# Oral examination: the lowest level of a quantum wire

**Examiner:** An electron sits in a cylindrical wire of radius $R = 24$ Å, modelled with effective mass $m = 0.205\,m_0$ inside and $0.335\,m_0$ in the surrounding barrier, 1.975 eV high. What must a bound wave $\psi$ do far outside?

**Student:** Die away. At energies below the barrier top, the outside solution generally mixes a decaying part and a growing part. The growing part must vanish.

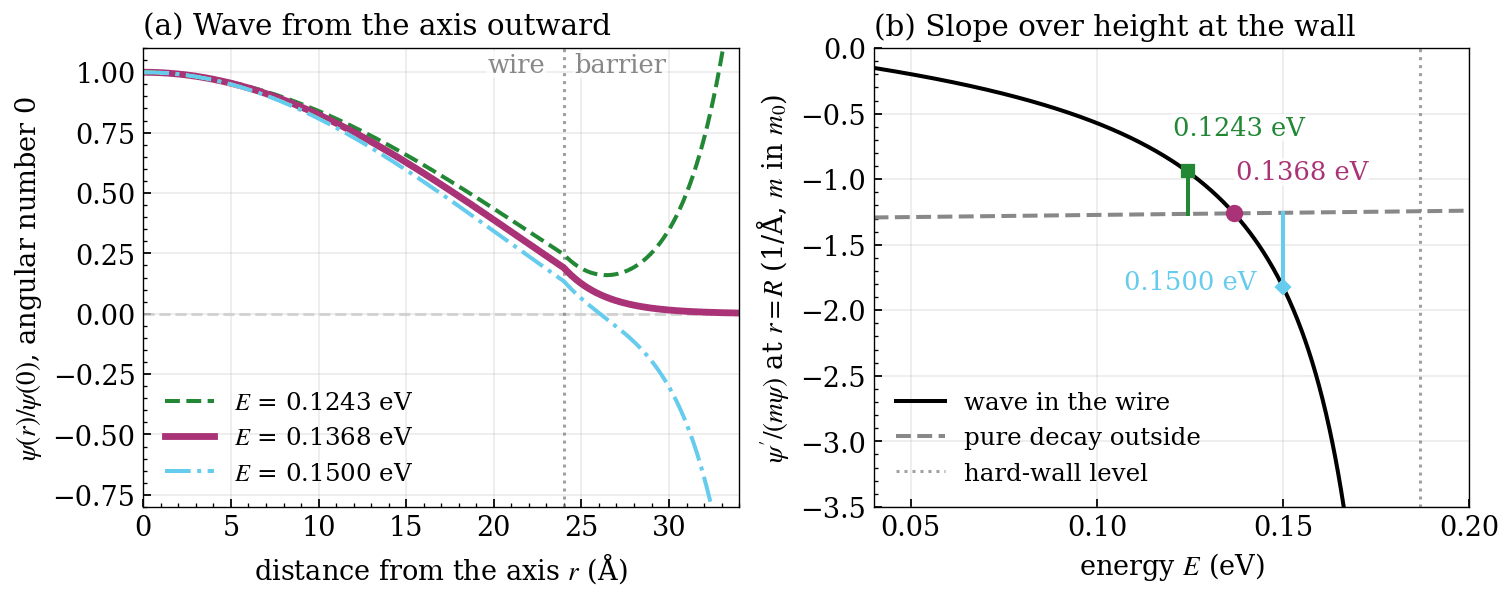

**Examiner:** Which curve in (a) manages that?

**Student:** Only the magenta one. But it has a kink at the wall, so it can't be a proper solution either. The slope should be continuous.

**Examiner:** Find the magenta point in (b). What do the two curves share there?

**Student:** The value of $\psi'/(m\psi)$. So $\psi'/m$ is continuous, not $\psi'$. The mass rises at the wall, so the slope must steepen by $0.335/0.205 \approx 1.6$. The kink belongs there.

**Examiner:** Now get the decay length from (b).

**Student:** I read the grey line at the magenta point and multiply by 0.335. That gives $\psi'/\psi \approx -0.42$ per Å, so $\psi$ falls by a factor e in roughly 2.4 Å. The magenta tail in (a) agrees.

**Examiner:** Suppose you had only the green square. Which way would you change the energy?

**Student:** Up. The square lies above the grey line: the wave reaches the wall falling too gently for pure decay, and the growing part turns it upward. The light blue diamond has the opposite mismatch. Its wave falls too steeply, passes through zero and runs away downward. The level lies between them.

**Examiner:** Last question. I raise the barrier. What moves in (b)?

**Student:** The black curve stays, since it knows only the inside. Decay outside gets faster, so the grey line sinks and the crossing slides down the black curve, to higher energy. For an infinite barrier it reaches the dotted line, where $\psi(R) = 0$ and the ratio diverges.

Run time: a run of the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
